Dear colleague,

Your droplets collide, merge and grow while their total volume stays fixed. Five premises turn this into a law for their number and size. I follow one gas parcel moving with the jet, and $t$ is the time on its own clock.

## Premises and conventions

1. The droplets are spheres of one mass density $\rho$. Every collision makes two droplets merge at once into one sphere, and the volumes add.
2. The droplets are in the free-molecular regime: their diameters are small compared with the mean free path of the gas, and two droplets approach each other ballistically. Their velocities are Maxwellian at temperature $T$, and no force acts between them before contact.
3. The aerosol is dilute and well mixed, so that collisions are binary and the colliding droplets are statistically independent.
4. $T$ and the parcel's volume are constant. After $t=0$ there is no nucleation, condensation, evaporation or loss of droplets.
5. From $t=0$ on, the size distribution is self-preserving: its shape is constant once volumes are measured in units of the mean volume. The integrals over this shape that appear below are finite.

Let $n(v,t)\,dv$ be the number of droplets per unit volume of the parcel with volumes between $v$ and $v+dv$. The number density and the volume fraction are

$$N=\int_0^\infty n\,dv,\qquad \phi=\int_0^\infty v\,n\,dv .$$

The collision kernel $K(v,w)$ is defined so that $K(v,w)\,n(v)\,n(w)\,dv\,dw$ is the collision rate per unit volume between droplets of the two size classes. When both variables run over all sizes, each pair is counted twice, hence the factors $\tfrac12$ below.

## Step 1: the kernel

Take droplets of masses $m_1=\rho v$ and $m_2=\rho w$. Each Cartesian component of their relative velocity is a difference of two independent Gaussian variables, with variance $k_BT/m_1+k_BT/m_2=k_BT/\mu$, where $\mu=m_1m_2/(m_1+m_2)$. The mean relative speed is therefore

$$\int_0^\infty 4\pi u^3\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}e^{-\mu u^2/2k_BT}\,du=\sqrt{\frac{8k_BT}{\pi\mu}} .$$

Contact occurs when the centres would pass within the sum of the radii. The kernel is the cross-section times the mean relative speed:

$$K(v,w)=\pi\left[\left(\frac{3v}{4\pi}\right)^{1/3}+\left(\frac{3w}{4\pi}\right)^{1/3}\right]^2\sqrt{\frac{8k_BT}{\pi\rho}\left(\frac1v+\frac1w\right)} .$$

Collecting the constants gives

$$K(v,w)=B\,k(v,w),\qquad B=\left(\frac{3}{4\pi}\right)^{1/6}\sqrt{\frac{6k_BT}{\rho}},$$

$$k(v,w)=\left(v^{1/3}+w^{1/3}\right)^2\left(\frac1v+\frac1w\right)^{1/2}.$$

If both volumes are multiplied by $\lambda$, the first factor of $k$ gains $\lambda^{2/3}$ and the second $\lambda^{-1/2}$. Hence

$$k(\lambda v,\lambda w)=\lambda^{1/6}k(v,w).$$

The kernel has degree $1/6$ in volume.

## Step 2: the balance equations

Droplets of volume $v$ appear when $v-w$ and $w$ merge, and disappear when they merge with any other droplet:

$$\frac{\partial n(v)}{\partial t}=\frac12\int_0^vK(v-w,w)\,n(v-w)\,n(w)\,dw-n(v)\int_0^\infty K(v,w)\,n(w)\,dw .$$

Multiply by a weight $f(v)$ and integrate over $v$. In the gain term, take $v-w$ as a new variable; it and $w$ then run independently over all positive volumes. In the loss term, use $K(v,w)=K(w,v)$ to share the weight equally between the partners. The result is

$$\frac{d}{dt}\int_0^\infty f\,n\,dv=\frac12\int_0^\infty\!\!\int_0^\infty K(v,w)\,[f(v+w)-f(v)-f(w)]\,n(v)\,n(w)\,dv\,dw .$$

Three weights are needed:

- $f=1$ gives $\dot N=-\tfrac12\iint K\,n\,n\,dv\,dw$.
- $f=v$ gives $\dot\phi=0$, so the volume fraction is conserved.
- $f=v^2$ gives $\dot M_2=\iint K\,v\,w\,n\,n\,dv\,dw$, where $M_2=\int v^2n\,dv$.

## Step 3: the self-preserving form

The mean droplet volume is $\bar v=\phi/N$. Premise 5 reads

$$n(v,t)=\frac{N^2}{\phi}\,\psi(\eta),\qquad \eta=\frac{v}{\bar v}=\frac{Nv}{\phi}.$$

The prefactor follows from the definitions of $N$ and $\phi$, which become $\int\psi\,d\eta=1$ and $\int\eta\psi\,d\eta=1$. Since $K(v,w)=B\bar v^{1/6}k(\eta,\eta')$, the equation for $N$ becomes

$$\dot N=-\frac{\alpha B}{2}\,\bar v^{1/6}N^2,\qquad \alpha=\int_0^\infty\!\!\int_0^\infty k(\eta,\eta')\,\psi(\eta)\,\psi(\eta')\,d\eta\,d\eta' .$$

This form must also be compatible with the full balance equation. Its time derivative is

$$\frac{\partial n}{\partial t}=\frac{N\dot N}{\phi}\left(2\psi+\eta\frac{d\psi}{d\eta}\right).$$

After insertion of $\dot N$, this side carries the factor $B\bar v^{1/6}N^3/\phi$. On the other side, the product of two densities and one volume element contributes $(N^2/\phi)^2(\phi/N)=N^3/\phi$, and the kernel contributes $B\bar v^{1/6}$. The common factor cancels:

$$-\frac{\alpha}{2}\left(2\psi+\eta\frac{d\psi}{d\eta}\right)=\frac12\int_0^\eta k(\eta-\eta',\eta')\,\psi(\eta-\eta')\,\psi(\eta')\,d\eta'-\psi(\eta)\int_0^\infty k(\eta,\eta')\,\psi(\eta')\,d\eta' .$$

No time, temperature, density or volume fraction remains. The shape $\psi$ and the number $\alpha$ are thus constants of the problem, as premise 5 requires.

## Step 4: the growth law

Put $A=\alpha B/2$ and $\bar v=\phi/N$:

$$\frac{dN}{dt}=-A\,\phi^{1/6}N^{11/6}.$$

Separating the variables and integrating from $N_0$ at $t=0$ gives

$$N^{-5/6}=N_0^{-5/6}+\frac56A\,\phi^{1/6}t .$$

To find the late-time law, write this as

$$t^{6/5}N=\left(\frac{N_0^{-5/6}}{t}+\frac56A\,\phi^{1/6}\right)^{-6/5}.$$

As $t$ grows at fixed $N_0$, the first term in the bracket tends to zero, and

$$\boxed{N\to\left(\frac{5A}{6}\right)^{-6/5}\phi^{-1/5}\,t^{-6/5}}$$

For the size, multiply the integrated equation by $\phi^{5/6}$:

$$\bar v^{5/6}=\bar v_0^{5/6}+\frac56A\,\phi\,t .$$

Let $d_V=(6\bar v/\pi)^{1/3}$ be the diameter of a sphere of mean volume. When the initial term is dropped,

$$\boxed{d_V=\left(\frac6\pi\right)^{1/3}\left(\frac56A\,\phi\,t\right)^{2/5}}$$

The arithmetic mean diameter is $\bar d=d_V\int\eta^{1/3}\psi\,d\eta$. The integral is constant, so $\bar d$ also grows as $(\phi t)^{2/5}$. Doubling either the volume fraction or the time multiplies both diameters by $2^{2/5}$, which is 1.32.

## Step 5: a value for the constant

The exponents are now fixed, but a diameter in nanometres needs $\alpha$. For this I replace the solution of the shape equation by a closure: I assume that $\psi$ is lognormal and require it to satisfy the number, volume and second-moment balances.

Let $\ln\eta$ have variance $s^2$. The condition of unit mean then sets the mean of $\ln\eta$ to $-s^2/2$, and the second moment is $m_2=\int\eta^2\psi\,d\eta=e^{s^2}$.

The second-moment balance fixes $s$. In the self-preserving state $M_2=m_2\phi^2/N$, so $\dot M_2=-m_2\phi^2\dot N/N^2=\tfrac12m_2\,\alpha B\,\bar v^{1/6}\phi^2$. The collision integral for the same rate is $\beta B\,\bar v^{1/6}\phi^2$, with $\beta=\iint k\,\eta\,\eta'\,\psi\,\psi'\,d\eta\,d\eta'$. Therefore

$$\beta=\frac{m_2\,\alpha}{2}.$$

To evaluate both integrals, use $g=\sqrt{\eta\eta'}$ and $r=\ln(\eta/\eta')$. The variables $\ln g$ and $r$ are jointly Gaussian with zero covariance, hence independent; their variances are $s^2/2$ and $2s^2$. With $\eta=ge^{r/2}$ and $\eta'=ge^{-r/2}$, the kernel factorises:

$$k=g^{1/6}H(r),\qquad H(r)=4\sqrt2\,\cosh^2\!\left(\frac r6\right)\sqrt{\cosh\!\left(\frac r2\right)} .$$

The Gaussian average is $\langle g^p\rangle=\exp(-ps^2/2+p^2s^2/4)$. Taking $p=1/6$ for $\alpha$ and $p=13/6$ for $\beta$ gives

$$\alpha=e^{-11s^2/144}\langle H\rangle,\qquad \beta=e^{13s^2/144}\langle H\rangle .$$

Their ratio is $e^{s^2/6}$, and the balance requires it to equal $e^{s^2}/2$. Thus

$$s^2=\frac65\ln2,\qquad \alpha=2^{-11/120}\int_{-\infty}^{\infty}\frac{e^{-r^2/4s^2}}{\sqrt{4\pi s^2}}\,H(r)\,dr .$$

Numerically, $s^2$ is 0.832 and $\alpha$ is 6.18. The same Gaussian average gives $\int\eta^{1/3}\psi\,d\eta=e^{-s^2/9}$, so $\bar d=e^{-s^2/9}d_V$ in this closure.

## Illustration: silicon droplets in the silane jet

Consider a model of molten silicon droplets in a laser-heated silane jet at 1800 K. The silane has already been converted, and the droplets occupy a volume fraction $\phi$ of 10⁻⁶. I assume a droplet density of 2500 kg/m³, an initial $d_V$ of 2 nm and a gas mean free path of 1000 nm. The parcel stays in the hot zone for 1 ms.

The kernel constant follows from $T$ and $\rho$: $B^2$ is 3.70 × 10⁻²³ m⁵/s². With $A=\alpha B/2$, the integrated equation, including the initial volume, gives these values at the end of the hot zone:

| Quantity | Value |
|---|---|
| Diameter of mean volume, $d_V$ | 14.9 nm |
| Arithmetic mean diameter, $\bar d$ | 13.6 nm |
| Number density, $N$ | 5.79 × 10¹¹ cm⁻³ |

The power law without the initial term gives $d_V$ as 14.8 nm, which agrees with the full solution to within one percent. The computed $d_V$ is also less than a tenth of the assumed mean free path, consistent with the size condition in premise 2. These sizes belong to the model with its assumed density, initial size and lognormal closure; the exponents $-6/5$ and $2/5$ depend on none of these three choices.

Time $t$ runs along the horizontal axis of the plot, which compares $d_V$ from the full solution with the power law on logarithmic scales; $T$ is fixed at 1800 K, $\phi$ at 10⁻⁶, $\rho$ at 2500 kg/m³ and the initial $d_V$ at 2 nm. The full solution starts close to the initial diameter, where the power law gives too small a size. The two curves then draw together and nearly coincide at the end of the hot zone.

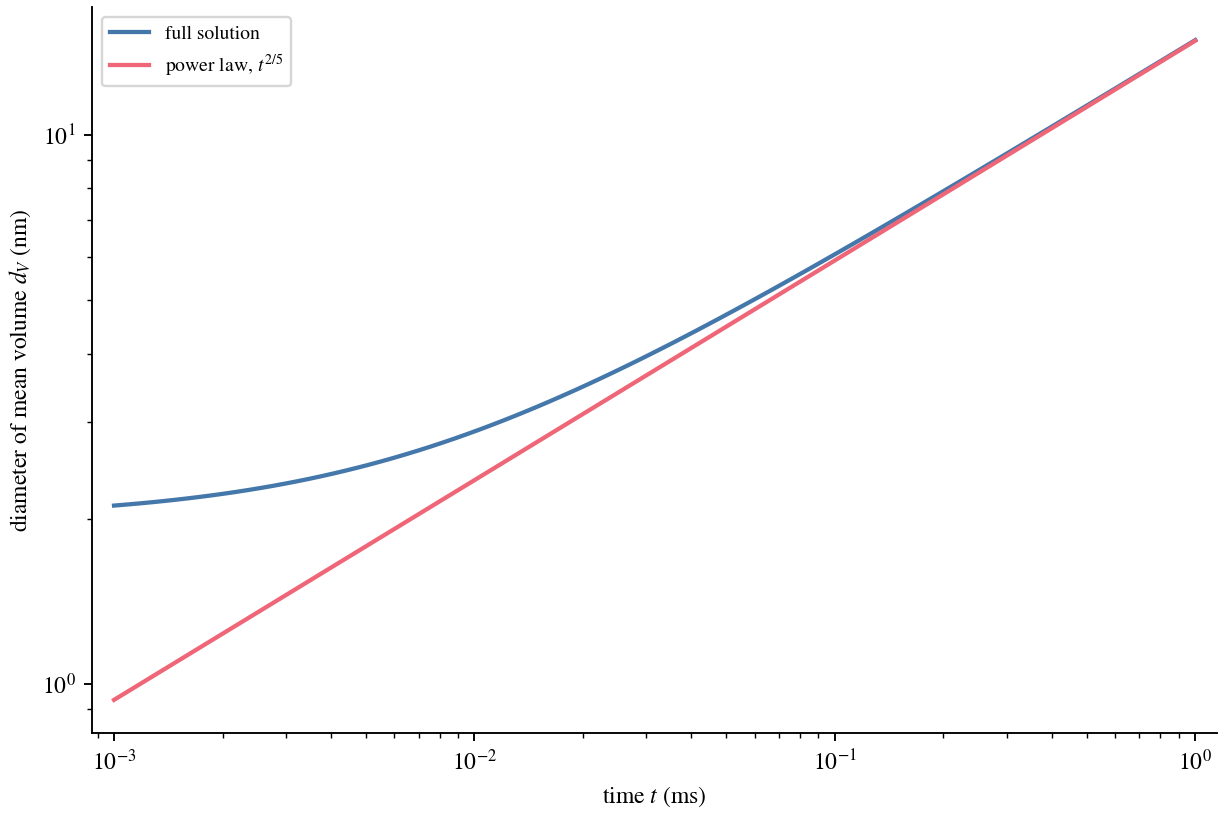

